# Spin-orbit constant of Π states from orbital coefficients

**Student:** I have an LCAO π orbital of a diatomic molecule and a spin-orbit parameter for each atom. I want the constant $A$ of the Π term. Isn't it the weighted mean of the two atomic parameters?

**Lecturer:** It depends on the weights, on the number of π electrons and on the spin multiplicity. Let's fix the premises first.

1. The nuclei A and B are fixed on the $z$ axis. Angular momenta are in units of $\hbar$, and energies are divided by $hc$, so they are wavenumbers.
2. The term comes from one electron configuration. Each orbital has a definite $\lambda$, the eigenvalue of $l_z$.
3. The spin-orbit operator is a sum over electrons of
$$h=\sum_{K=A,B}\xi_K(r_K)\,\mathbf l_K\cdot\mathbf s .$$
Here $r_K$ is the distance from nucleus $K$, $\mathbf l_K$ is the orbital angular momentum about that nucleus, and $\xi_K>0$ is an effective function which contains the screening by the other electrons.
4. In matrix elements over atomic functions, we keep those in which both functions and $\xi_K$ belong to the same centre.
5. Spin-orbit coupling acts to first order within one term. Its matrix elements to other terms are dropped.

The constant is defined by the energies within the term,
$$E_{SO}=A\,\Lambda\,\Sigma ,$$
where $\Lambda=\pm1$ is the eigenvalue of total $L_z$ and $\Sigma$ that of total $S_z$.

## From three components to one

**Student:** Your operator has $x$, $y$ and $z$ parts, and your energy formula has $z$ parts alone. You've thrown away two thirds of the operator.

**Lecturer:** They vanish within the term. Write
$$\mathbf l_K\cdot\mathbf s=l_{K,z}s_z+\tfrac12\left(l_{K+}s_-+l_{K-}s_+\right).$$
Both nuclei lie on the axis, so $[l_z,l_{K\pm}]=\pm l_{K\pm}$, and $\xi_K(r_K)$ commutes with $l_z$. The bracket therefore changes the total $\Lambda$ by $+1$ or $-1$. Two states of a Π term have values of $\Lambda$ that differ by 0 or by 2. Every matrix element of the bracket within the term is zero.

**Student:** And the remaining piece has two different angular momenta, $l_{A,z}$ and $l_{B,z}$. They have different origins.

**Lecturer:** The origins differ along $z$ and nowhere else. With $x_A=x_B=x$ and $y_A=y_B=y$,
$$l_{K,z}=-i\left(x\frac{\partial}{\partial y}-y\frac{\partial}{\partial x}\right)=-i\frac{\partial}{\partial\varphi}=l_z$$
for both centres. Within the term, the operator for one electron is thus
$$h_z=\left[\xi_A(r_A)+\xi_B(r_B)\right]l_z s_z .$$

## The constant of one orbital

**Student:** Then take my orbital $\pi_x$. It's real, so its expectation value of $l_z$ is zero. No spin-orbit splitting at all.

**Lecturer:** The expectation value is zero, but $\pi_x$ has a degenerate partner. From $l_z=-i\,\partial/\partial\varphi$, with $\pi_x\propto\cos\varphi$ and $\pi_y\propto\sin\varphi$, we get
$$l_z\pi_x=i\pi_y,\qquad l_z\pi_y=-i\pi_x .$$
In the basis $(\pi_x,\pi_y)$ the matrix is
$$l_z=\begin{pmatrix}0&-i\\ i&0\end{pmatrix},$$
with eigenvalues $\pm1$. First-order theory for degenerate states requires the matrix to be diagonalised. The eigenfunctions are
$$\pi_\pm=\mp\frac{1}{\sqrt2}\left(\pi_x\pm i\pi_y\right),\qquad l_z\pi_\pm=\pm\pi_\pm .$$

Now insert the atomic functions. Let $p_{K\pm}$ be the normalised valence p functions with $\lambda=\pm1$ on centre $K$. With real coefficients,
$$\pi_\pm=c_A\,p_{A\pm}+c_B\,p_{B\pm}.$$
The coefficients are the same for both signs, because reflection in a plane through the axis exchanges $\pi_+$ and $\pi_-$ up to a phase. For an electron in $\pi_\lambda$ with spin projection $m_s$,
$$\langle h_z\rangle=\lambda m_s\,\langle\pi_\lambda|\xi_A+\xi_B|\pi_\lambda\rangle .$$

**Student:** That has six integrals once you expand it. Where do they go?

**Lecturer:** The part with $\xi_A$ is
$$c_A^2\langle p_A|\xi_A|p_A\rangle+2c_Ac_B\langle p_A|\xi_A|p_B\rangle+c_B^2\langle p_B|\xi_A|p_B\rangle .$$
Premise 4 keeps the first integral and drops the other two. The part with $\xi_B$ is treated in the same way. Define the atomic parameters
$$\zeta_K=\langle p_K|\xi_K|p_K\rangle=\int_0^\infty R_K(r)^2\,\xi_K(r)\,r^2\,dr ,$$
where $R_K$ is the radial function. The angular integral is 1 by normalisation. Then
$$\langle h_z\rangle=a\,\lambda\,m_s,\qquad \boxed{a=c_A^2\zeta_A+c_B^2\zeta_B}.$$
Since $\xi_K>0$, both parameters and $a$ are positive. The relative sign of $c_A$ and $c_B$ drops out of this expression once the coefficients are given.

**Student:** So it is a weighted mean, as I said.

**Lecturer:** It is if the atomic functions are orthogonal. With the overlap $s_{AB}=\langle p_A|p_B\rangle$, normalisation reads
$$c_A^2+c_B^2+2c_Ac_Bs_{AB}=1 ,$$
so the squares needn't add up to 1. Take equal centres with $\zeta_A=\zeta_B=\zeta$. The bonding orbital has $c_A=c_B$ and the antibonding one has $c_A=-c_B$, which gives
$$c_A^2=\frac{1}{2(1\pm s_{AB})},\qquad a_\pm=\frac{\zeta}{1\pm s_{AB}},$$
with the upper sign for bonding. For $0<s_{AB}<1$ the bonding orbital has $a<\zeta$ and the antibonding orbital has $a>\zeta$. A mean of two equal numbers couldn't do that.

Normalisation with overlap is what moves $a$ away from the mean, and the plot shows this as $a_\pm/\zeta$ against $s_{AB}$ for equal centres with $\zeta_A=\zeta_B=\zeta$. Both curves start from the mean at zero overlap. As the overlap grows, the antibonding constant rises by more than the bonding one falls.

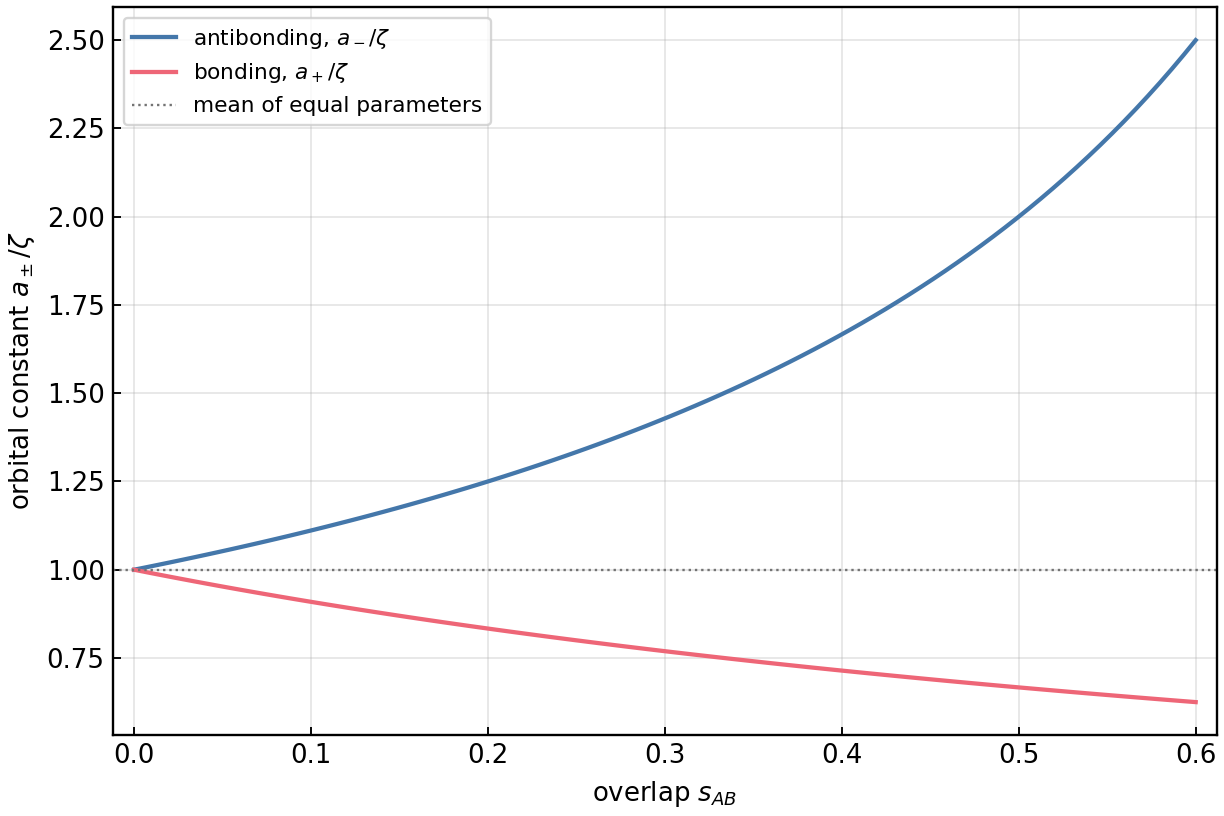

**Student:** Could I repair it by using Mulliken populations, which do add up to 1?

**Lecturer:** The Mulliken population of A for one electron is $c_A^2+c_Ac_Bs_{AB}$. Putting it in place of $c_A^2$ would add the term $c_Ac_Bs_{AB}\zeta_A$. That term assigns a value to the two-centre integrals which premise 4 set to zero. Under the stated premises, the squares of the coefficients are the weights.

## One electron in the π shell

**Student:** Fine. Now for the many-electron states. What do the filled shells do?

**Lecturer:** Nothing. A filled π shell holds the four pairs $(\lambda,m_s)=(\pm1,\pm\tfrac12)$, and its energy is
$$a\sum_{\lambda,m_s}\lambda m_s=a\left(\tfrac12-\tfrac12-\tfrac12+\tfrac12\right)=0 .$$
A σ electron has $\lambda=0$ and contributes zero too.

For $\pi^1$ outside filled shells, $\Lambda=\lambda$ and $\Sigma=m_s$. Therefore
$$E_{SO}=a\,\lambda\,m_s=a\,\Lambda\,\Sigma,\qquad A(\pi^1,{}^2\Pi)=+a .$$
There are no off-diagonal elements within the term, because $h_z$ conserves both $\Lambda$ and $\Sigma$, and each pair $(\Lambda,\Sigma)$ occurs once.

## Three electrons in the π shell

**Student:** For $\pi^3$ I'd expect three times as much spin-orbit energy, or at least the same sign. Each electron still feels the same positive $\xi$.

**Lecturer:** Each does, but two of the three cancel. Describe the configuration by its one missing electron, with quantum numbers $\lambda_h$ and $m_h$. The full shell has $\Lambda=0$, $\Sigma=0$ and zero spin-orbit energy. Subtract the missing electron from each sum:
$$\Lambda=-\lambda_h,\qquad \Sigma=-m_h,\qquad E_{SO}=-a\,\lambda_h m_h .$$

**Student:** Then two of your minus signs should cancel, and the result ought to be $+a$.

**Lecturer:** Count them. There are three. Two come from $\lambda_h=-\Lambda$ and $m_h=-\Sigma$, and they do cancel in the product:
$$\lambda_h m_h=(-\Lambda)(-\Sigma)=\Lambda\Sigma .$$
The third stands in front of the energy and survives:
$$E_{SO}=-a\,\Lambda\,\Sigma,\qquad A(\pi^3,{}^2\Pi)=-a .$$
You can check it with one determinant. Occupy $\pi_+\alpha$, $\pi_+\beta$ and $\pi_-\alpha$. This state has $\Lambda=1$ and $\Sigma=\tfrac12$, and its energy is
$$a\left(\tfrac12-\tfrac12-\tfrac12\right)=-\tfrac12a ,$$
which equals $A\Lambda\Sigma$ for $A=-a$.

## The triplet from σπ

**Student:** In the ³Π term of $\sigma\pi$ there's one π electron again, and the σ electron contributes nothing. So $A=+a$.

**Lecturer:** The energy of the π electron is unchanged, but $A$ multiplies the total $\Sigma$. Take $\Lambda=+1$ and list the three spin states. Vertical bars denote normalised determinants.

For $\Sigma=1$ the state is $|\sigma\alpha\,\pi_+\alpha|$. Its energy is $0+\tfrac12a$, while the definition demands $A\cdot1\cdot1$. Hence $A=\tfrac12a$.

For $\Sigma=-1$ the state is $|\sigma\beta\,\pi_+\beta|$. Its energy is $-\tfrac12a$, and the definition demands $-A$. This gives the same $A$.

For $\Sigma=0$ the state is
$$|T_0\rangle=\frac{1}{\sqrt2}\left(|\sigma\alpha\,\pi_+\beta|+|\sigma\beta\,\pi_+\alpha|\right).$$
The two determinants have energies $-\tfrac12a$ and $+\tfrac12a$. They differ in two spin orbitals, so a one-electron operator has no matrix element between them. The energy is
$$\tfrac12\left(-\tfrac12a\right)+\tfrac12\left(+\tfrac12a\right)=0=A\cdot1\cdot0 .$$
For $\Lambda=-1$ all three energies change sign, as the product $\Lambda\Sigma$ does. One constant fits all six states:
$$A(\sigma\pi,{}^3\Pi)=+\tfrac12a .$$

**Student:** I don't trust the state with $\Sigma=0$. The operator acts on the spin of one electron. It should be able to turn a triplet into a singlet.

**Lecturer:** It does. The singlet with the same $\Lambda$ is
$$|S_0\rangle=\frac{1}{\sqrt2}\left(|\sigma\alpha\,\pi_+\beta|-|\sigma\beta\,\pi_+\alpha|\right),$$
and the coupling is
$$\langle T_0|H_{SO}|S_0\rangle=\tfrac12\left(-\tfrac12a\right)-\tfrac12\left(+\tfrac12a\right)=-\tfrac12a ,$$
where $H_{SO}$ is the sum of $h_z$ over the electrons. This element leads out of the ³Π term into ¹Π, and premise 5 drops it.

**Student:** It's as large as $A$ itself. How can you drop it?

**Lecturer:** Look at what it does to the energy. Let the singlet lie a wavenumber $\Delta>0$ above the triplet. The matrix
$$\begin{pmatrix}0&-a/2\\-a/2&\Delta\end{pmatrix}$$
has the lower eigenvalue
$$\frac{\Delta-\sqrt{\Delta^2+a^2}}{2}=-\frac{a^2}{4\Delta}+\dots$$
The leading shift is second order in $a$. Its ratio to $A=\tfrac12a$ has the magnitude $a/(2\Delta)$, which tends to zero as $a/\Delta\to0$. That's the sense in which $A$ is a first-order constant.

## The triplet from σπ³

**Student:** Let me do the last one. The π shell has a hole, so I change the sign. The triplet brings a factor of one half. That makes $-\tfrac12a$.

**Lecturer:** Now prove it with a determinant.

**Student:** I take $\Lambda=1$ and $\Sigma=1$. The σ electron has spin α. The π shell must then have $\Lambda=1$ and spin projection $\tfrac12$, so $\pi_+\alpha$, $\pi_+\beta$ and $\pi_-\alpha$ are occupied. The energy is
$$E_{SO}=0+a\left(\tfrac12-\tfrac12-\tfrac12\right)=-\tfrac12a .$$
The definition gives $A\cdot1\cdot1$, so
$$A(\sigma\pi^3,{}^3\Pi)=-\tfrac12a .$$

**Lecturer:** That's right. For the other spin states, the $\pi^3$ shell has the energy $-a\Lambda m_\pi$, where $m_\pi$ is its spin projection. This is the $\sigma\pi$ problem with $a$ replaced by $-a$. The energies for $\Lambda=1$ are thus $-\tfrac12a$, $0$ and $+\tfrac12a$ for $\Sigma=1$, $0$ and $-1$. The four results are:

| Configuration | Term | $A$ |
|---|---|---|
| $\pi^1$ | ²Π | $+a$ |
| $\pi^3$ | ²Π | $-a$ |
| $\sigma\pi$ | ³Π | $+a/2$ |
| $\sigma\pi^3$ | ³Π | $-a/2$ |

**Student:** So a triplet is split half as much as a doublet?

**Lecturer:** Adjacent levels are. The whole term isn't. In a doublet $\Sigma$ runs from $-\tfrac12$ to $\tfrac12$, so the total spread is $|A|=a$. In a triplet it runs from $-1$ to $1$, so the total spread is $2|A|=a$. The orbital fixes the spread, and the multiplicity divides it into steps.

## Numerical illustration: a model hydride in a ²Π state

**Student:** Let's use a model hydride XH in a ²Π state, with the assumed constant $A=$ −400 cm$^{-1}$. What can I learn about the orbital?

**Lecturer:** Describe XH by filled shells and $\pi^3$. The table then gives
$$a=-A ,$$
which is 400 cm$^{-1}$. The levels follow from $A\Lambda\Sigma$. Label them by $\Omega=|\Lambda+\Sigma|$:

- ²Π$_{3/2}$ has $\Lambda\Sigma=+\tfrac12$ and lies at -200.0 cm$^{-1}$.
- ²Π$_{1/2}$ has $\Lambda\Sigma=-\tfrac12$ and lies at 200.0 cm$^{-1}$.

Both are measured from the term energy without spin-orbit coupling. The level with $\Omega=\tfrac32$ is the lower one, and the gap corresponds to 49.6 meV.

**Student:** And the coefficients?

**Lecturer:** One number can't determine two coefficients and two atomic parameters, so the basis has to be chosen. Start with a valence p shell on X and a 1s function on hydrogen. The 1s function has $\lambda=0$ and can't enter a π orbital. Therefore $c_H=0$, $c_X^2=1$ and
$$\zeta_X=a ,$$
again 400 cm$^{-1}$ in this model.

**Student:** Suppose I add a p function on hydrogen. Then the orbital can spread.

**Lecturer:** Take it orthogonal to the p function on X, with an assumed weight $c_X^2=$ 0.97 and an assumed parameter $\zeta_H=$ 1 cm$^{-1}$. Then $c_H^2=1-c_X^2$. Solve the orbital formula for the parameter of X:
$$\zeta_X=\frac{a-(1-c_X^2)\,\zeta_H}{c_X^2} .$$
The result is 412 cm$^{-1}$. The hydrogen term contributes 0.03 cm$^{-1}$ to $a$. With part of the electron moved to hydrogen, the model needs a larger $\zeta_X$ to give the same $A$.

**Student:** If I take a σ electron away and leave the π orbital as it is, I get $\sigma\pi^3$. Its ³Π term should have half the constant, with the same sign.

**Lecturer:** Yes. With the orbital and the functions $\xi_K$ unchanged, the model gives $A=-a/2=$ -200.0 cm$^{-1}$ for that term of the cation. The three levels $\Omega=2,1,0$ lie at $A$, $0$ and $-A$ with this new constant, and their total spread is 400 cm$^{-1}$, equal to the splitting of the doublet.